\section*{Stop-layer loss for nonuniform thinning: comments in the margin}

\paragraph{The statement.}
Silicon lies on a buried oxide and is removed from above by an alkaline etchant. The oxide is the stop layer. At a point $x$ of the wafer the silicon has thickness $h(x)$ and etches at the rate $r(x)$, with
\begin{equation}
T-\tfrac{D}{2}\le h(x)\le T+\tfrac{D}{2},\qquad
r_0(1-u)\le r(x)\le r_0(1+u),
\label{eq:bands}
\end{equation}
where $0\le D<2T$, $0\le u<1$ and $r_0>0$. Once uncovered, the stop at $x$ etches at the rate $r(x)/S$. Etching ends at the moment when the last silicon disappears. The stop thickness $\ell(x)$ lost at any point then obeys
\begin{equation}
\ell(x)\le L=\frac{2uT+D}{S(1-u)} .
\label{eq:result}
\end{equation}

\paragraph{On ``mean thickness''.}
In \eqref{eq:bands} $T$ is the mean of the largest and the smallest thickness, $T=(h_{\max}+h_{\min})/2$, and $D=h_{\max}-h_{\min}$. The average over the wafer area, $\bar h$, is a different quantity. Since $h_{\min}\le\bar h$, the two are related by $T=h_{\min}+D/2\le\bar h+D/2$. If $\bar h$ is the known quantity, \eqref{eq:result} therefore gives
\begin{equation}
\ell(x)\le\frac{2u\bar h+(1+u)D}{S(1-u)} .
\label{eq:areamean}
\end{equation}
The larger coefficient of $D$ covers a wafer that is thin nearly everywhere and has a small thick patch. If the patch covers an area fraction $p$ at thickness $h_{\max}$ and the rest has thickness $h_{\min}$, then $\bar h=h_{\min}+pD$, so $T=\bar h+(1/2-p)D$, which tends to $\bar h+D/2$ as $p\to0$.

\paragraph{On ``$\pm u$''.}
The number $u$ is half the total spread of the rate, divided by the midpoint $r_0$ of that spread. From the extreme rates it follows as
\begin{equation}
u=\frac{r_{\max}-r_{\min}}{r_{\max}+r_{\min}} .
\label{eq:u}
\end{equation}
A total relative spread inserted in place of $u$ would double the term $2uT$.

\paragraph{On ``selectivity''.}
$S$ is the silicon rate divided by the stop rate at the same point. A place that etches silicon fast thus etches the stop fast by the same factor. Another convention, treated below, gives another denominator.

\subsection*{First derivation: clearing times}

\paragraph{Step 1: the loss at one point.}
Let the rates be constant in time. The silicon at $x$ is gone at $\tau(x)=h(x)/r(x)$. Etching ends at the largest of these times, $t_c=\max_x\tau(x)$. The stop at $x$ is exposed for $t_c-\tau(x)$, so
\begin{equation}
\ell(x)=\frac{r(x)}{S}\left[t_c-\frac{h(x)}{r(x)}\right]
=\frac{r(x)\,t_c-h(x)}{S} .
\label{eq:local}
\end{equation}
The rate cancels in the second term because the silicon thickness is rate times clearing time. In the first term it remains.

\paragraph{Step 2: the end time.}
The quotient $h/r$ grows with $h$ and falls with $r$. The bands \eqref{eq:bands} therefore give
\begin{equation}
t_c\le\frac{T+D/2}{r_0(1-u)} .
\label{eq:tc}
\end{equation}

\paragraph{Step 3: the exposed point.}
The end time $t_c$ is one positive number for the whole wafer. With this number held fixed, \eqref{eq:local} grows with $r(x)$ and falls with $h(x)$, so
\begin{equation}
S\,\ell(x)\le r_0(1+u)\,t_c-\left(T-\tfrac{D}{2}\right).
\label{eq:step3}
\end{equation}
A change of $r(x)$ at the point that clears last would also change $t_c$. The inequality \eqref{eq:step3} compares numbers on one given wafer, so no such change enters.

\paragraph{Step 4: the algebra.}
Inserting \eqref{eq:tc} in \eqref{eq:step3} gives
\begin{align}
S\,\ell(x)&\le\frac{1+u}{1-u}\left(T+\tfrac{D}{2}\right)-\left(T-\tfrac{D}{2}\right)\nonumber\\
&=\frac{(1+u)(T+D/2)-(1-u)(T-D/2)}{1-u} .
\label{eq:algebra}
\end{align}
In the numerator the terms with $T$ add up to $2uT$. Those with $D$ add up to $\tfrac{D}{2}[(1+u)+(1-u)]=D$. Division by $S$ yields \eqref{eq:result}.

\paragraph{Step 5: when equality holds.}
Equality in \eqref{eq:tc} requires a point with the largest thickness and the smallest rate. Equality in \eqref{eq:step3} requires the smallest thickness and the largest rate at $x$. A wafer that has both points attains $L$, so the bands \eqref{eq:bands} allow no smaller bound.

\subsection*{Second derivation: a linear programme in removed thickness}

\paragraph{Step 1: count thickness instead of time.}
Let the rates now vary in time as well, $r(x,t)$, about a common nominal rate $r_0(t)>0$, and let $t_c$ again be the time of last clearing. Define the nominal removal
\begin{equation}
n=\int_0^{t_c}r_0(t)\,dt .
\label{eq:n}
\end{equation}
A loss $\ell$ of stop layer counts as a silicon thickness $y=S\ell$, because the stop etches $S$ times more slowly than silicon at the same place. For any point 2, the silicon thickness $h_2$ and the equivalent thickness $y$ together make up the integral of $r(x_2,t)$ from $0$ to $t_c$. For a point 1 that clears last, the same integral equals $h_1$.

\paragraph{Step 2: four linear inequalities.}
Let each of these integrals lie between $(1-u)n$ and $(1+u)n$. Then
\begin{align}
y+h_2-(1+u)n&\le 0, \label{eq:a}\\
(1-u)n-h_1&\le 0, \label{eq:b}\\
h_1&\le T+\tfrac{D}{2}, \label{eq:c}\\
-h_2&\le-\left(T-\tfrac{D}{2}\right). \label{eq:d}
\end{align}
The task is to find the largest $y$ that these inequalities allow. It is a linear programme in the four unknowns $y$, $h_2$, $n$ and $h_1$.

\paragraph{Step 3: find the multipliers.}
Multiply \eqref{eq:a} to \eqref{eq:d} by nonnegative numbers $\alpha,\beta,\gamma,\delta$ and add. The left side becomes
\begin{equation}
\alpha y+(\alpha-\delta)h_2+\left[(1-u)\beta-(1+u)\alpha\right]n+(\gamma-\beta)h_1 .
\label{eq:sum}
\end{equation}
It reduces to $y$ if
\begin{equation}
\alpha=\delta=1,\qquad \beta=\gamma=\frac{1+u}{1-u} .
\label{eq:mult}
\end{equation}
All four are positive because $0\le u<1$, so each inequality keeps its direction.

\paragraph{Step 4: read off the bound.}
The right side of the sum is $\gamma(T+D/2)-\delta(T-D/2)$. Hence
\begin{equation}
y\le\frac{1+u}{1-u}\left(T+\tfrac{D}{2}\right)-\left(T-\tfrac{D}{2}\right)
=\frac{2uT+D}{1-u},
\label{eq:dual}
\end{equation}
and $\ell=y/S$ gives \eqref{eq:result}.

\paragraph{Step 5: show that the bound is reached.}
Set $h_1=T+D/2$, $h_2=T-D/2$, $n=h_1/(1-u)$ and $y=(1+u)n-h_2$. All four inequalities then hold as equalities, and $y$ equals the right side of \eqref{eq:dual}. Conversely, a maximal $y$ makes all four equalities, because every multiplier is positive. The pairing of thick with slow and thin with fast thus comes out of the programme and is not put in.

\subsection*{What each route assumes}

\paragraph{Common premises.}
Both routes take etching to be vertical and to start everywhere at once. They take $S$ to be the same number at all points and times, and etching to end at the last clearing. They also need a stop that is not etched through. If its initial thickness exceeds $L$, this is ensured: the loss at each point grows with time up to $t_c$ and by \eqref{eq:result} does not reach the full thickness.

\paragraph{The first route.}
It assumes rates that are constant in time and lie in the band \eqref{eq:bands} at each point. In return it gives the clearing time of every point and, through \eqref{eq:local}, the loss at every point once the maps of $h$ and $r$ are known.

\paragraph{The second route.}
It assumes bounds on the removals accumulated up to $t_c$. The nominal rate may drift, and the momentary rate at a point may leave the band as long as its integral stays within $(1\pm u)n$. In return it gives no clearing times. Constant rates in the band \eqref{eq:bands} satisfy its premises, so the second route covers the first as a special case.

\subsection*{Further comments}

\paragraph{Why the range $D$ is divided by $1-u$.}
With $u=0$ the loss bound is $D/S$. With $u>0$ the upper half of the range lengthens the etch at the slow point, and the fast point etches through all of that extra time. This half counts with the factor $(1+u)/(1-u)$. The lower half counts with the factor 1. Together,
\begin{equation}
\frac{D}{2}\left[\frac{1+u}{1-u}+1\right]=\frac{D}{1-u} .
\label{eq:half}
\end{equation}

\paragraph{If the stop etches at one rate everywhere.}
Let the stop rate be $r_0/S$ at all points, with constant silicon rates in the band \eqref{eq:bands}. The loss is then $r_0/S$ times the exposure time, and its bound is
\begin{equation}
L'=\frac{1}{S}\left[\frac{T+D/2}{1-u}-\frac{T-D/2}{1+u}\right]
=\frac{2uT+D}{S(1-u^2)}=\frac{L}{1+u} .
\label{eq:uniform}
\end{equation}
The factor $1+u$ in $L$ relative to $L'$ is the faster stop etching at the fast point.

\paragraph{If the pairing is reversed.}
Take two sites with constant rates, one thick and fast, the other thin and slow, each at the edges of the bands. For $2uT>D$ the thin site clears last, and the thick site loses
\begin{equation}
\ell_{\rm rev}=\frac{2uT-D}{S(1-u)} .
\label{eq:rev}
\end{equation}
For $2uT<D$ the thick site clears last, and the thin site loses $(D-2uT)/[S(1+u)]$. For $2uT=D$ both clear together and neither loses stop layer. For given $T$, $D>0$ and $u>0$, the largest loss on the wafer thus depends on where the fast places lie.

\paragraph{If a timer ends the etch.}
Let the rates be constant and the duration be set beforehand to the right side of \eqref{eq:tc}, so that clearing is certain. By \eqref{eq:local}, with this duration in place of $t_c$, a thin and fast point loses the full $L$ even if the wafer has no thick and slow point. An end at the actual last clearing needs both points to reach $L$.

\paragraph{If etching continues after clearing.}
Let the total time be $(1+f)t_c$ with $f\ge0$ and constant rates. Replacing $t_c$ by $(1+f)t_c$ in \eqref{eq:step3} and using \eqref{eq:tc} gives
\begin{equation}
L_f=\frac{2uT+D+f(1+u)(T+D/2)}{S(1-u)} .
\label{eq:over}
\end{equation}
The added term contains the full thickness $T+D/2$, because the added time is $f$ times the clearing time $t_c$, whose bound \eqref{eq:tc} is proportional to that thickness.

\paragraph{Numbers for a model wafer.}
Take $T=$ 20 $\mu$m of silicon with a range $D=$ 1 $\mu$m over a buried oxide of 500 nm. The etchant is a model with assumed $u=$ 0.05, assumed $S=$ 500 and assumed $r_0=$ 15 nm/s, so the losses below belong to the model. A thick and slow point clears after 1439 s, a thin and fast one after 1238 s. The oxide at the latter is exposed for 201 s and loses $L=$ 6.32 nm, which is less than its initial thickness. The rate term $2uT$ is 2 $\mu$m and exceeds $D$, so \eqref{eq:rev} applies to the reversed pairing and gives 2.11 nm. With one stop rate everywhere, \eqref{eq:uniform} gives 6.02 nm. If 20 $\mu$m is the area average instead, \eqref{eq:areamean} gives 6.42 nm. Continued etching with $f=$ 0.1 raises the bound to 10.8 nm.

The reversal of the pairing, which led to \eqref{eq:rev}, is plotted against $u$ together with the bound $L$, with $T=$ 20 $\mu$m, $D=$ 1 $\mu$m and $S=$ 500 held fixed. Both losses start at $D/S=$ 2 nm for $u=0$, and $L$ rises from there. The loss for the reversed pairing first falls to zero at $u=D/(2T)=$ 0.0250, where both sites clear together, and then rises but stays below $L$.

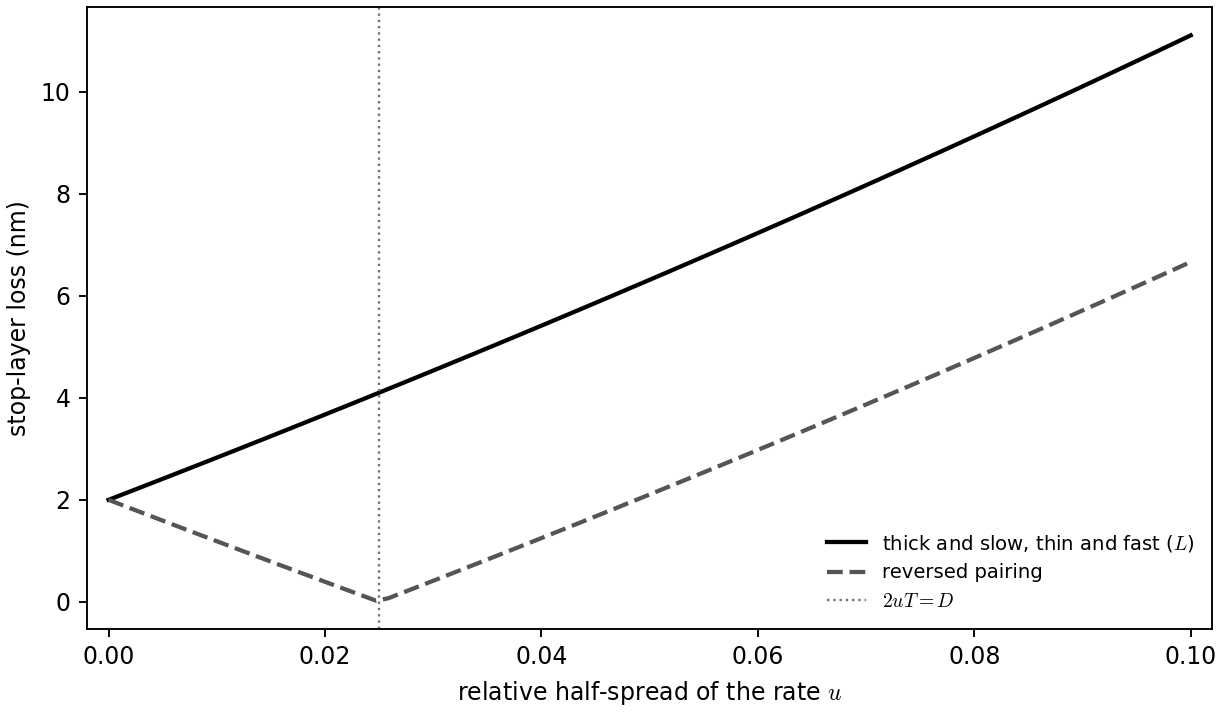

\paragraph{Solving for the selectivity.}
If the loss may not exceed a budget $b$, \eqref{eq:result} guarantees this for
\begin{equation}
S\ge\frac{2uT+D}{b(1-u)} .
\label{eq:budget}
\end{equation}
For $b=$ 5 nm and the same $T$, $D$ and $u$, the required selectivity is 632.

\paragraph{Trading rate uniformity for thickness uniformity.}
At fixed $T$ and $S$ the derivatives of \eqref{eq:result} are
\begin{equation}
\frac{\partial L}{\partial u}=\frac{2T+D}{S(1-u)^2},\qquad
\frac{\partial L}{\partial D}=\frac{1}{S(1-u)} .
\label{eq:deriv}
\end{equation}
To first order, a reduction $\delta u$ lowers $L$ as much as a reduction $\delta D=(2T+D)\,\delta u/(1-u)$. On the model wafer, $\delta u=$ 0.01 is worth $\delta D=$ 0.432 $\mu$m. The selectivity drops out of this exchange because it divides both terms of \eqref{eq:result} alike.